Student: A rectangular beam flexes, and a lossy skin of depth d covers its four long faces. I have

1/Q = (E₂/E) · 2d(3w + h)/(wh).

My model of a silicon nitride beam is 50 nm thick. Why trust a formula for a thin skin there?

Lecturer: First the premises. The thickness h lies along the bending direction, the width w across it. Both are outer dimensions, so the skin lies inside them. The beam is slender and free of axial tension, plane sections stay plane, and the stress is uniaxial. The storage modulus is E throughout; the skin has loss modulus E₂, and the core is lossless.

At height z from the mid-plane, a curvature amplitude κ gives the strain amplitude κz. Per unit volume, the peak stored energy is Eκ²z²/2 and the loss per cycle is πE₂κ²z². With Q = 2π × (peak stored energy)/(loss per cycle), κ² cancels, even after integration along the beam:

1/Q = (E₂/E) · (∫ z² dA over the skin) / (wh³/12).

Student: I see no thin skin in that.

Lecturer: It enters when you evaluate the integral. Your formula puts the whole top and bottom skin at |z| = h/2, which gives 2wd(h/2)² = wdh²/2. It also runs the side strips over the full height, which gives 2d · h³/12 = dh³/6. Add the two, divide by wh³/12, and your formula follows.

Student: Then it overstates the loss twice. The inner part of the top skin is strained less than its surface, and the corners are counted in both pairs of strips.

Lecturer: Yes, so drop the assumption and integrate over the actual depth. Top and bottom give

2w ∫ z² dz, from h/2 − d to h/2, = wdh²/2 − wd²h + 2wd³/3.

The side strips now fit between them:

2d(h − 2d)³/12 = dh³/6 − d²h² + terms in d³ and d⁴.

The d² terms add up to −d²h(w + h). Hence, to second order in d,

1/Q ≈ (E₂/E) · [2d(3w + h)/(wh) − 12d²(w + h)/(wh²)].

Relative to your formula, the first correction is −6d(w + h)/[h(3w + h)].

Student: And for my beam?

Lecturer: Take an assumed width of 500 nm and an assumed skin depth of 2 nm. The first correction lowers 1/Q by 8.52 %.

Student: The higher terms might undo that.

Lecturer: Sum them all. The skin is the outer rectangle minus the core, so for 2d < h and 2d < w

1/Q = (E₂/E) · [1 − (1 − 2d/w)(1 − 2d/h)³].

This lowers 1/Q by 8.25 % from the thin-skin value. With an assumed E₂/E of 0.001, Q rises from 4030 to 4390. These numbers belong to the model beam.

How far does your formula stray as the skin gets deeper? The plot shows (E/E₂)/Q against d, with h held at 50 nm and w at 500 nm, for the thin-skin formula, the second-order result and the full sum. Your straight line climbs further and further above the full sum, while the second-order curve stays much closer and drops below it only gradually.

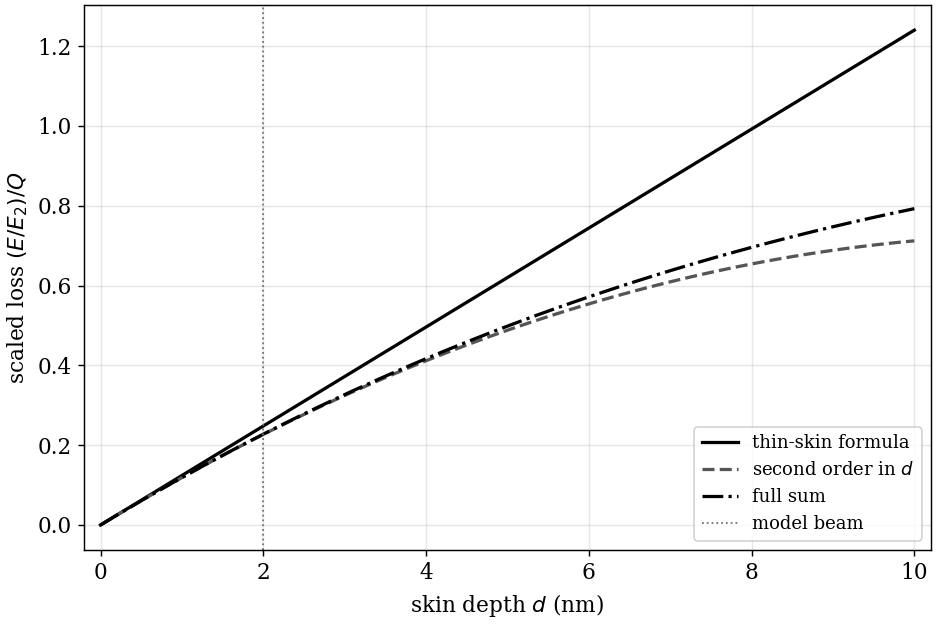

Student: At least Q remains proportional to thickness when w ≫ h?

Lecturer: Not at this order. Let w/h go to infinity and invert the series at fixed d, E and E₂:

Q ≈ (E/E₂) · (h + 2d)/(6d).

Q still grows linearly with h, but the line has an offset: Q is proportional to h + 2d, and the thin-skin formula drops the 2d.